\section*{Areal oxygen density ratio from mass density: La$_2$O$_3$ on SiO$_2$}

\subsection*{Question, conventions, data}

Stack: gate / La$_2$O$_3$ / SiO$_2$ / Si. Wanted: the ratio of areal oxygen densities
\begin{equation}
R=\frac{\sigma_{\mathrm{ox}}}{\sigma_{\mathrm S}},
\label{eq:def}
\end{equation}
and from it the sign of the flat-band shift caused by the oxide-oxide dipole. Subscript S means SiO$_2$; quantities without a subscript belong to the upper oxide.

\begin{itemize}
\item $\rho$: mass density. $M$: mass of one formula unit. $m$: number of oxygen atoms in that formula unit. $n$: oxygen atoms per volume.
\item Areal density is taken to scale as $\sigma=n^{2/3}$, for both oxides.
\item Transfer rule, a premise of the model: oxygen crosses the interface from the side with larger $\sigma$ to the side with smaller $\sigma$. It crosses as a negative ion and leaves an equal positive charge behind.
\end{itemize}

\textbf{Density of La$_2$O$_3$.} Compiled lattice constants of the A-type solid: $a=3.934$~\AA\ (300~K, Santana 2016) and $c=6.13$~\AA\ (room temperature presumed, Rustad 2011). The cell is hexagonal, and its content is assumed to be $Z=1$ formula unit. Then
\begin{equation}
V=\frac{\sqrt3}{2}\,a^2c,\qquad \rho=\frac{ZM}{V}.
\label{eq:cell}
\end{equation}
Atomic masses: La 138.905, O 15.999, Si 28.085~amu. They give $M=325.81$~amu and $M_{\mathrm S}=60.08$~amu. With $V=82.16$~\AA$^3$ the density is $\rho=6.58$~g/cm$^3$.

\textbf{Density of SiO$_2$.} A model layer with the assumed value $\rho_{\mathrm S}=2.2$~g/cm$^3$. All values of $R$ below therefore belong to this model stack.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong. Its answer is not to be used.}

``The density of oxygen follows from mass density divided by formula mass:
\begin{equation}
n=\frac{\rho}{M},\qquad n_{\mathrm S}=\frac{\rho_{\mathrm S}}{M_{\mathrm S}} .
\label{eq:bad}
\end{equation}
Insert the data:
\[
n=12.2\ \mathrm{nm^{-3}},\qquad
n_{\mathrm S}=22.1\ \mathrm{nm^{-3}} .
\]
Raise to the power $2/3$:
\[
\sigma_{\mathrm{ox}}=5.29\ \mathrm{nm^{-2}},\qquad
\sigma_{\mathrm S}=7.86\ \mathrm{nm^{-2}} .
\]
The ratio is
\begin{equation}
R_{\mathrm w}=\left[\frac{\rho/M}{\rho_{\mathrm S}/M_{\mathrm S}}\right]^{2/3}=0.673.
\label{eq:badR}
\end{equation}
La$_2$O$_3$ has an areal oxygen density 32.7\,\% below that of SiO$_2$. Oxygen moves into La$_2$O$_3$, and the flat-band shift is negative.''

\textbf{Wrong answer: $R_{\mathrm w}=0.673$.}

\subsection*{Symptom}

Write the same solid as LaO$_{3/2}$. Nothing physical has changed: $\rho$ is the same, and $M$ is halved. Equation~(\ref{eq:badR}) now returns
\begin{equation}
R_{\mathrm w}'=\left[\frac{\rho/(M/2)}{\rho_{\mathrm S}/M_{\mathrm S}}\right]^{2/3}
=2^{2/3}R_{\mathrm w}=1.07.
\label{eq:symptom}
\end{equation}
This lies above 1, whereas $R_{\mathrm w}$ lies below 1. One and the same stack is thus given oxygen transfer in both directions and flat-band shifts of both signs, depending on how its formula is written. A ratio of atom counts cannot depend on notation, so the attempt contains an error.

A check of dimensions does not find it: formula units per volume and oxygen atoms per volume both have the dimension of an inverse volume.

\subsection*{Faulty line}

Equation~(\ref{eq:bad}). The quotient $\rho/M$ counts formula units per volume. Each formula unit of La$_2$O$_3$ holds 3 oxygen atoms, each one of SiO$_2$ holds 2. These factors are missing, and since they differ, they do not cancel in the ratio.

\subsection*{Mended derivation}

\textbf{Step 1: volume density.} Formula units per volume, times oxygen atoms per formula unit:
\begin{equation}
n=\frac{m\rho}{M},\qquad n_{\mathrm S}=\frac{2\rho_{\mathrm S}}{M_{\mathrm S}} .
\label{eq:n}
\end{equation}

\textbf{Step 2: areal density.} Assign to each oxygen atom a cube of volume $\ell^3=1/n$. One layer of such cubes holds one atom per face area $\ell^2$:
\begin{equation}
\sigma=\frac{1}{\ell^2}=n^{2/3}.
\label{eq:sigma}
\end{equation}
If another arrangement multiplies $\sigma$ by a geometric factor, and the factor is the same in both oxides, it cancels in $R$.

\textbf{Step 3: ratio.} Insert (\ref{eq:n}) and (\ref{eq:sigma}) into (\ref{eq:def}):
\begin{equation}
R=\left[\frac{m\rho/M}{2\rho_{\mathrm S}/M_{\mathrm S}}\right]^{2/3}.
\label{eq:R}
\end{equation}

\textbf{Step 4: test against the symptom.} Rewriting the formula unit with a factor $k$ changes $m\to km$ and $M\to kM$. The quotient $m\rho/M$ stays as it is, and so does $R$. For LaO$_{3/2}$, $k=1/2$: the oxygen number falls to $3/2$ while the mass is halved.

\textbf{Step 5: numbers.} With $m=3$:

\begin{center}
\begin{tabular}{lcc}
\hline
 & La$_2$O$_3$ & SiO$_2$ (model) \\
\hline
oxygen per volume, nm$^{-3}$ & 36.5 & 44.1 \\
cube edge $\ell$, nm & 0.301 & 0.283 \\
oxygen per area, nm$^{-2}$ & 11.0 & 12.5 \\
\hline
\end{tabular}
\end{center}

\begin{equation}
R=0.882.
\label{eq:result}
\end{equation}

\textbf{Cross-check by counting.} The La$_2$O$_3$ cell holds $3Z$ oxygen atoms in the volume $V$, so $n=3Z/V$ without any mass. Equation~(\ref{eq:cell}) turns (\ref{eq:n}) into the same expression, because $M$ cancels.

\subsection*{From the ratio to the sign of the shift}

Let $x$ run from the gate to the silicon. Place a sheet charge $+s$ per area on the upper-oxide side of the interface, at $x_1$, and $-s$ on the SiO$_2$ side, at $x_2=x_1+\delta$. Take the permittivity $\varepsilon$ between the sheets as uniform, and hold all other contributions to the flat-band voltage fixed.

At flat band the field at the silicon surface is zero. Gauss's law then gives, for the dipole's part of the field,
\begin{equation}
E(x)=\frac{s}{\varepsilon}\ \ (x_1<x<x_2),\qquad E(x)=0\ \ \mathrm{elsewhere}.
\end{equation}
The gate potential relative to silicon must supply the integral of this field:
\begin{equation}
\Delta V_{\mathrm{FB}}=\int E\,dx=\frac{s\,\delta}{\varepsilon}.
\label{eq:vfb}
\end{equation}

\begin{itemize}
\item $R>1$: oxygen ions enter SiO$_2$. The SiO$_2$ side becomes negative, $s>0$, and $\Delta V_{\mathrm{FB}}>0$.
\item $R<1$: oxygen ions enter the upper oxide. The SiO$_2$ side becomes positive, $s<0$, and $\Delta V_{\mathrm{FB}}<0$.
\end{itemize}

For La$_2$O$_3$ on the model SiO$_2$, (\ref{eq:result}) gives the second case: oxygen moves from SiO$_2$ into La$_2$O$_3$, and the flat-band shift is negative. The premises relate $R$ to the sign of $s$ and not to its magnitude, so the shift in volts stays open.

\subsection*{Size of the error}

Divide (\ref{eq:badR}) by (\ref{eq:R}):
\begin{equation}
\frac{R_{\mathrm w}}{R}=\left(\frac{2}{m}\right)^{2/3}.
\label{eq:err}
\end{equation}
Densities and masses have dropped out. For $m=3$ the factor is 0.763.

\begin{center}
\begin{tabular}{lcc}
\hline
 & wrong & mended \\
\hline
ratio & 0.673 & 0.882 \\
oxygen deficit of La$_2$O$_3$ per area, \% & 32.7 & 11.8 \\
\hline
\end{tabular}
\end{center}

\begin{itemize}
\item The wrong ratio is 23.7\,\% too low.
\item The deficit $1-R$ is overstated by a factor of 2.77.
\item The slip acts like a La$_2$O$_3$ density reduced to $2/3$ of its value, since $R$ depends on the product $m\rho$.
\item For a dioxide on SiO$_2$, $m=2$ and (\ref{eq:err}) equals 1. The slip then leaves no trace in the ratio, provided both formulas are written with two oxygen atoms.
\item If the factor 3 is dropped but the factor 2 of SiO$_2$ is kept, the ratio is too low by the factor $3^{-2/3}$ and comes out as 0.424.
\end{itemize}

\textbf{Why the sign survived.} Setting $R=1$ in (\ref{eq:R}) gives the SiO$_2$ density at which the predicted transfer reverses:
\begin{equation}
\rho_{\mathrm S}^{*}=\frac{m\,\rho\,M_{\mathrm S}}{2M}=1.82\ \mathrm{g/cm^3}.
\label{eq:thr}
\end{equation}
The faulty formula puts the reversal at
\begin{equation}
\rho_{\mathrm S,w}^{*}=\frac{\rho\,M_{\mathrm S}}{M}=1.21\ \mathrm{g/cm^3}.
\end{equation}
Above both densities the two formulas agree on a negative shift; between them the mended formula predicts a positive shift and the faulty one a negative shift. The assumed $\rho_{\mathrm S}=2.2$~g/cm$^3$ lies above both, so the wrong attempt reached the right sign with a wrong ratio.

With LaO$_{3/2}$ as formula unit the faulty reversal density doubles to 2.43~g/cm$^3$. This exceeds the assumed $\rho_{\mathrm S}$, and the sign flips, as the symptom showed. The mended threshold (\ref{eq:thr}) contains $m/M$ and does not move.

All three curves fall as the SiO$_2$ density rises, but they cross 1 at different densities, and at the assumed $\rho_{\mathrm S}=2.2$~g/cm$^3$ only the faulty curve for LaO$_{3/2}$ still lies above 1. Plotted against $\rho_{\mathrm S}$ are the mended ratio and the faulty ratio for both ways of writing the formula unit, with the density of La$_2$O$_3$ held at 6.58~g/cm$^3$.

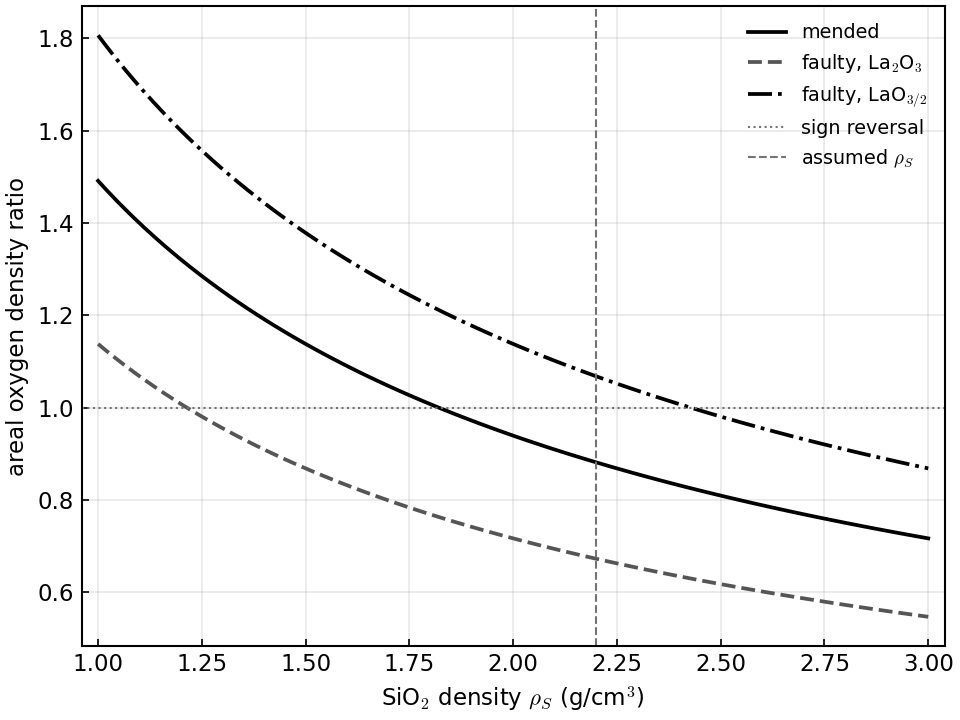

In terms of $R$, the slip on an oxide with $m>2$ reverses the predicted sign when
\begin{equation}
1<R<\left(\frac{m}{2}\right)^{2/3},
\end{equation}
because then $R_{\mathrm w}<1$ by (\ref{eq:err}). For $m=3$ the upper limit is 1.31.

\subsection*{Result}

\begin{equation}
R=\left[\frac{m\rho/M}{2\rho_{\mathrm S}/M_{\mathrm S}}\right]^{2/3}=0.882
\quad\mathrm{for\ La_2O_3\ on\ the\ model\ SiO_2}.
\end{equation}
Premises used: $\sigma=n^{2/3}$ in both oxides, the compiled cell with one formula unit, and the assumed SiO$_2$ density. With the transfer rule, the predicted flat-band shift is negative.